# How much breakdown voltage does a doping ripple cost in a multi-epitaxial superjunction?

**Question.** I am modelling a 4H-SiC superjunction drift region whose pillars are built from implanted epitaxial steps of 0.65 µm. The n and p pillars balance on average, but each step leaves a ripple along the depth $y$: averaged across one pillar pair, the net doping is $\delta N\sin(2\pi y/h)$, with $h$ the step thickness. I take an assumed amplitude $\delta N$ of 2 × 10¹⁷ cm⁻³ and 20 steps.

If I require the peak field to stay at the ripple-free breakdown field, the loss of voltage is of first order in the ripple. If I use the ionisation integral with a coefficient $AE^n$, the first order seems to cancel. Is there a smallest model, solvable by hand, that settles the size of the loss and its dependence on $n$?

---

**Answer.** With the ionisation integral as the breakdown criterion, the loss is of second order. One Fourier mode of the field and the exponent $n=4$ are enough to show it, because the breakdown condition then becomes a quadratic equation.

## Premises

- The drift region is fully depleted and has length $W=mh$, with $m$ a whole number of steps.
- $E$ is the field component along $y$, averaged across a pillar pair and counted positive along the mean field. Net doping means ionised donors minus ionised acceptors.
- No flux crosses the symmetry planes that bound the pair.
- Electrons and holes share one ionisation coefficient $\alpha=AE^n$ with $n>1$, evaluated at the averaged field. Breakdown is $\int_0^W\alpha\,dy=1$.
- The field keeps its sign throughout the region.

The numbers below belong to a model with an assumed relative permittivity of 10 and an assumed ripple-free breakdown field $E_b$ of 200 V/µm. They are not measured properties of 4H-SiC.

## From doping to field

Gauss's law for the averaged field reads

$$\frac{dE}{dy}=\frac{q\,\delta N}{\varepsilon}\sin\frac{2\pi y}{h}.$$

Integration gives

$$E(y)=E_0-E_1\cos\frac{2\pi y}{h},\qquad E_1=\frac{q\,\delta N\,h}{2\pi\varepsilon},$$

where $E_0$ is the mean field. For your ripple, $E_1$ is 37.4 V/µm.

The cosine integrates to zero over whole steps, so the voltage is $V=E_0W$. At fixed $W$, the fractional loss of breakdown voltage therefore equals the fractional loss of $E_0$.

## The smallest model: one mode, $n=4$

The exponent $n=2$ would give an even simpler equation, but there $n-1$ and $n/2$ coincide, so it could not tell these two dependences apart. The exponent $n=4$ can.

Every step contributes equally to the ionisation integral, so one period suffices. Over a period, the averages of $\cos$ and $\cos^3$ vanish, while those of $\cos^2$ and $\cos^4$ are $1/2$ and $3/8$. Hence

$$\langle E^4\rangle=E_0^4+3E_0^2E_1^2+\tfrac38E_1^4.$$

Without ripple, breakdown means $AWE_b^4=1$. With ripple and the same $A$ and $W$, it means $\langle E^4\rangle=E_b^4$. This is quadratic in $E_0^2$, and its positive root is

$$\boxed{E_0^2=-\tfrac32E_1^2+\sqrt{E_b^4+\tfrac{15}{8}E_1^4}}$$

The field keeps its sign if $E_0>E_1$. Inserting the root turns this into $E_1^4<\tfrac{8}{35}E_b^4$, which all the cases below satisfy.

With $r=E_1^2/E_b^2$, the fractional loss is

$$f=1-\sqrt{-\tfrac32r+\sqrt{1+\tfrac{15}{8}r^2}}=\tfrac34r-\tfrac{3}{16}r^2+O(r^3).$$

There is no term linear in $E_1$: to first order, the extra ionisation at a field peak is cancelled by the deficit in the valley half a period away. What remains comes from the curvature of $E^4$.

## Comparison with general $n$

For any $n>1$, put $x=E_1/E_0$ and expand the average:

$$\langle E^n\rangle=E_0^n\left[1+\frac{n(n-1)}{4}x^2+O(x^4)\right].$$

Setting this equal to $E_b^n$ and taking the $n$th root gives

$$\frac{E_b-E_0}{E_b}=\frac{(n-1)E_1^2}{4E_b^2}+O\!\left(\frac{E_1^4}{E_b^4}\right).$$

Writing $E_0$ instead of $E_b$ in the denominator changes only the fourth-order term, since the two fields differ by a fraction of second order. For $n=4$ the coefficient is $3/4$, as in the closed form.

Here are the two results side by side for $n=4$, with your ripple in the middle row and two further assumed amplitudes around it:

| $\delta N$ (cm⁻³) | $E_1$ (V/µm) | Loss, closed form (%) | Loss, leading order (%) |
|---|---|---|---|
| 10¹⁷ | 18.7 | 0.656 | 0.657 |
| 2 × 10¹⁷ | 37.4 | 2.60 | 2.63 |
| 3 × 10¹⁷ | 56.2 | 5.79 | 5.91 |

In all three rows the leading-order formula overstates the loss, in line with the negative $r^2$ term.

For your case, the ripple-free region of 13 µm breaks down at 2600 V. The ripple lowers this by 67.7 V.

The peak-field rule sets $E_0+E_1=E_b$ and so predicts a loss of $E_1/E_b$, or 18.7 %. That is 7.2 times the loss from the ionisation integral in this model.

## A steeper coefficient

The same mode can be tested with an assumed exponent $n=8$, with $A$ reset so that $E_b$ and $W$ stay as they were. With $u=E_0^2/E_b^2$, the breakdown condition is

$$u^4+14ru^3+\tfrac{105}{4}r^2u^2+\tfrac{35}{4}r^3u+\tfrac{35}{128}r^4=1.$$

For your ripple, its numerical root gives a loss of 5.65 %, against 6.13 % from the general formula with $n-1=7$. The steeper coefficient makes the same field ripple more costly.

The peak-field loss rises in a straight line with $\delta N$, whereas the two losses from the ionisation integral start out flat and stay well below it, with $n=8$ above $n=4$. The curves show the fractional loss of breakdown voltage against the ripple amplitude, with the step thickness held at 0.65 µm, the relative permittivity at 10 and $E_b$ at 200 V/µm.

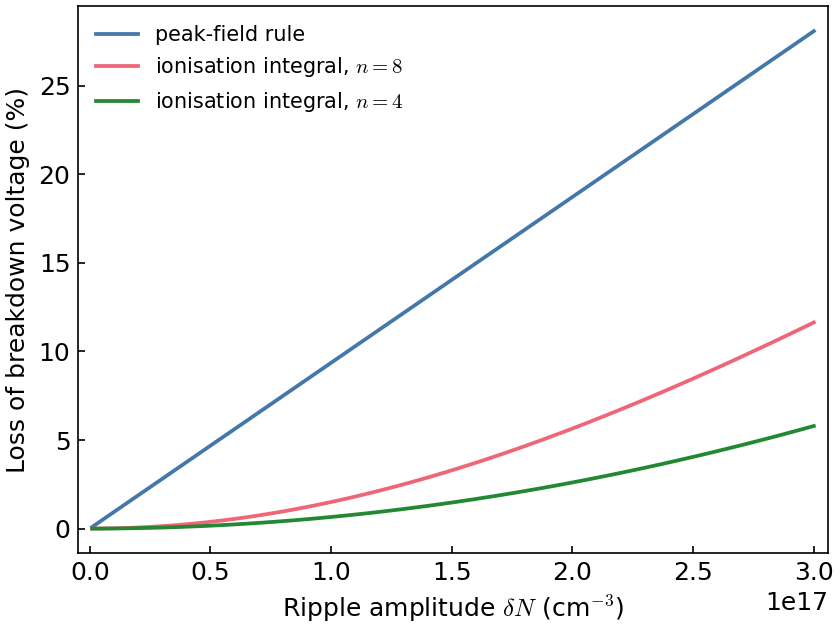

## What this means for the epitaxial steps

The ripple enters through the product $\delta N\,h$. At fixed $\delta N$ and $W$, halving the step thickness halves $E_1$ and quarters the leading-order loss. The first row of the table thus also describes your doping ripple with steps half as thick.

You can also turn the $n=4$ model around. For an allowed loss $f$, put $z=1-f$ and solve the same breakdown condition for $r$:

$$r=-4z^2+\sqrt{16z^4+\tfrac83(1-z^4)},\qquad \delta N=\frac{2\pi\varepsilon E_b}{qh}\sqrt r.$$

A loss of 1 % then allows $\delta N$ up to 1.24 × 10¹⁷ cm⁻³. The leading-order formula, which has $r=4f/3$, gives 1.23 × 10¹⁷ cm⁻³.

So use $(n-1)E_1^2/(4E_b^2)$ for the leading-order loss, and the boxed root when you want the full answer of the $n=4$ model.